# Two short formulas for one voltage

Build the same gate stack on n-type and p-type silicon with equal doping $N$. The gate voltages that make the silicon bands flat then differ by

$$2\phi_F = \frac{2kT}{q}\,\operatorname{asinh}\frac{N}{2n_i},$$

where $n_i$ is the carrier density of undoped silicon and $kT/q$ the thermal voltage. The result assumes dilute carriers and fully ionized dopants. Two simpler forms replace the asinh: $N/n_i$ for light doping and $2\ln(N/n_i)$ for heavy doping, both in units of $kT/q$.

## Where each form holds

**1. In panel (a), the black curve leaves the red one and joins the blue one.** The exact voltage is $2(kT/q)\ln(n/n_i)$, with $n$ the majority-carrier density. The log form sets $n=N$, forgetting the carriers that undoped silicon already has. At $N=n_i$ it therefore gives zero, although neutrality and $np=n_i^2$ (with $p$ the minority density) require $n=1.62\,n_i$.

**2. In panel (b), the left part of the red line is straight, with slope 2.** Exchanging donors for acceptors reverses the sign of the Fermi-level shift, so its expansion in $N$ has only odd powers. The first correction to the linear term is cubic, which makes the relative error quadratic: about $(N/n_i)^2/24$. Setting this to 0.01 gives $N/n_i=\sqrt{0.24}=0.49$, the left dot.

**3. The right dot comes surprisingly early.** At $N=7n_i$ the true majority density is $7.14\,n_i$, still 2 % above the doping. The logarithm softens this: $\ln 7.14=1.966$ against $\ln 7=1.946$, an error of 1 %.

**4. Between the dots, the two error lines cross.** Read the height of the crossing: this is the worst error you make if you always choose the better simple form. If that is too much, keep the asinh there.

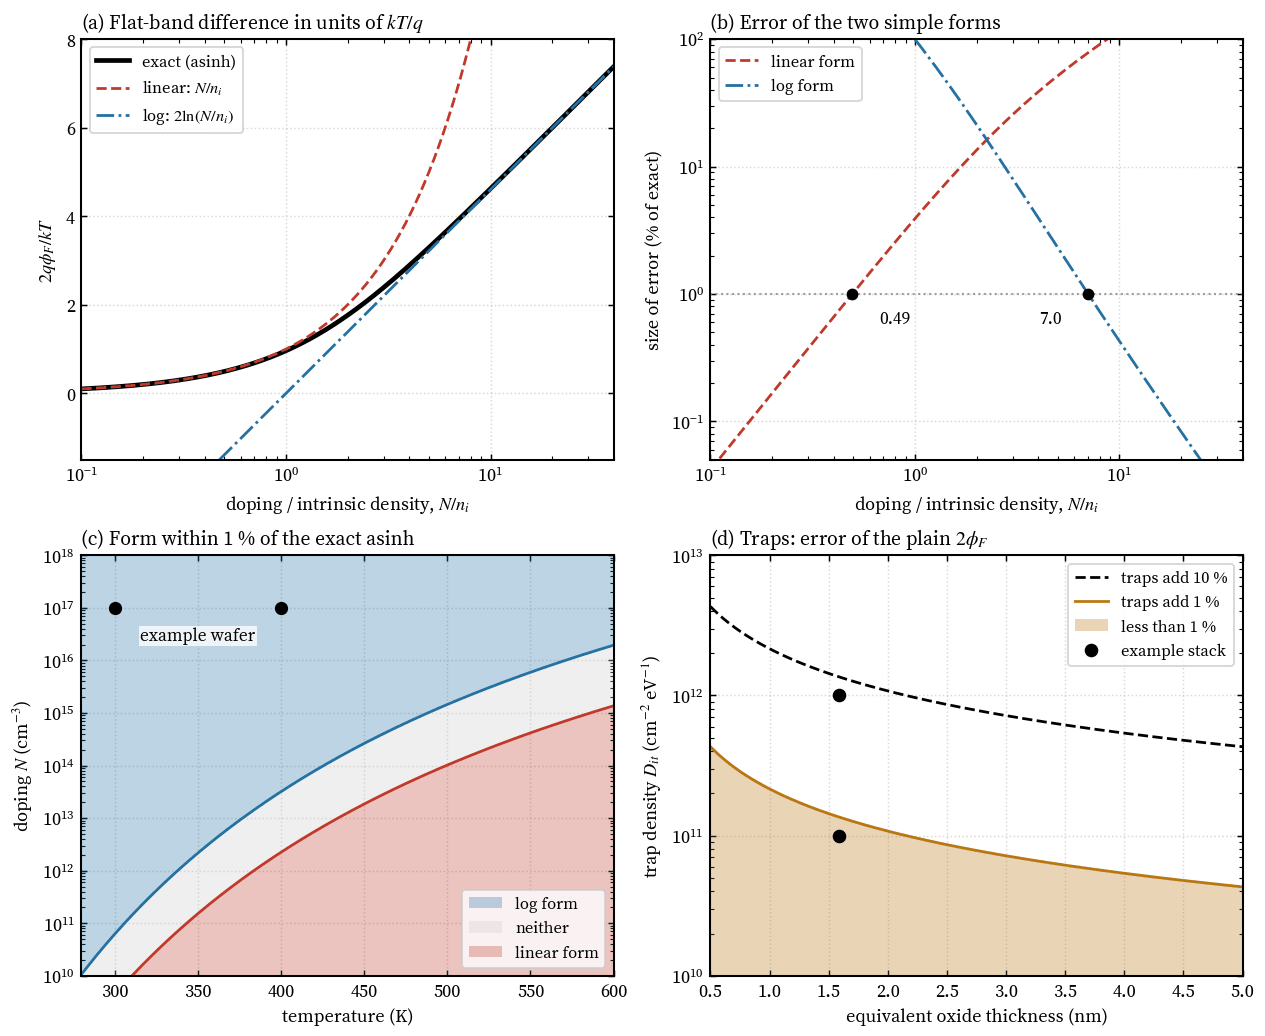

## From a ratio to a wafer

**5. In panel (c), the grey strip climbs steeply but keeps its height.** Its edges are fixed multiples of $n_i$, and a fixed ratio is a fixed distance on a logarithmic axis. The climb is that of $n_i$ itself, driven mainly by thermal excitation across the gap.

**6. At $10^{17}\ \text{cm}^{-3}$, the log form serves at every temperature drawn.** Follow the level of the two black dots to the right edge: it never meets the blue border.

**7. At $10^{14}\ \text{cm}^{-3}$, heating changes the formula you need.** Follow that gridline from the left, through grey, to the red border, and read the temperature there. The thermal voltage is then about 43 mV, so the flat-band difference is only $0.49\times43\approx21$ mV. At 300 K, where $n_i=8.9\times10^{9}\ \text{cm}^{-3}$, the same doping gives $2\times25.85\times\ln(10^{14}/8.9\times10^{9})\approx482$ mV. Heat has made the two wafers nearly alike, because thermally created carriers now outnumber the dopants.

**8. In panel (d), even the exact asinh can miss the voltage of a capacitor.** Traps at the silicon surface fill further on the n-type wafer, where the Fermi level is higher, so the two stacks no longer hold equal charge. For a trap density $D_{it}$ uniform in energy, the difference grows by the fraction $q^2D_{it}/C_{ox}$, where $C_{ox}$ is the stack capacitance per area. A thicker oxide has a smaller $C_{ox}$, so the permitted trap density falls as one over the thickness.

**9. The upper dot lies a little below the dashed line.** Read the line's height directly above the dot. The dot's trap density divided by that reading, times 10 %, is the trap error: about 7 %. For the example wafer at 300 K, with $2\phi_F=0.84$ V, this is about 60 mV. The log form's own error is utterly negligible there, since $N/n_i$ is about $10^7$.

**10. The lower dot lies inside the shaded region.** Here the traps add less than 1 %, and $2(kT/q)\ln(N/n_i)$ is a good working formula. Other silicon effects, such as incomplete ionization and interactions between carriers, can still shift the difference by around 10 mV at this doping. That is already about 1 % of 0.84 V, so a more elaborate function of $N/n_i$ would gain nothing.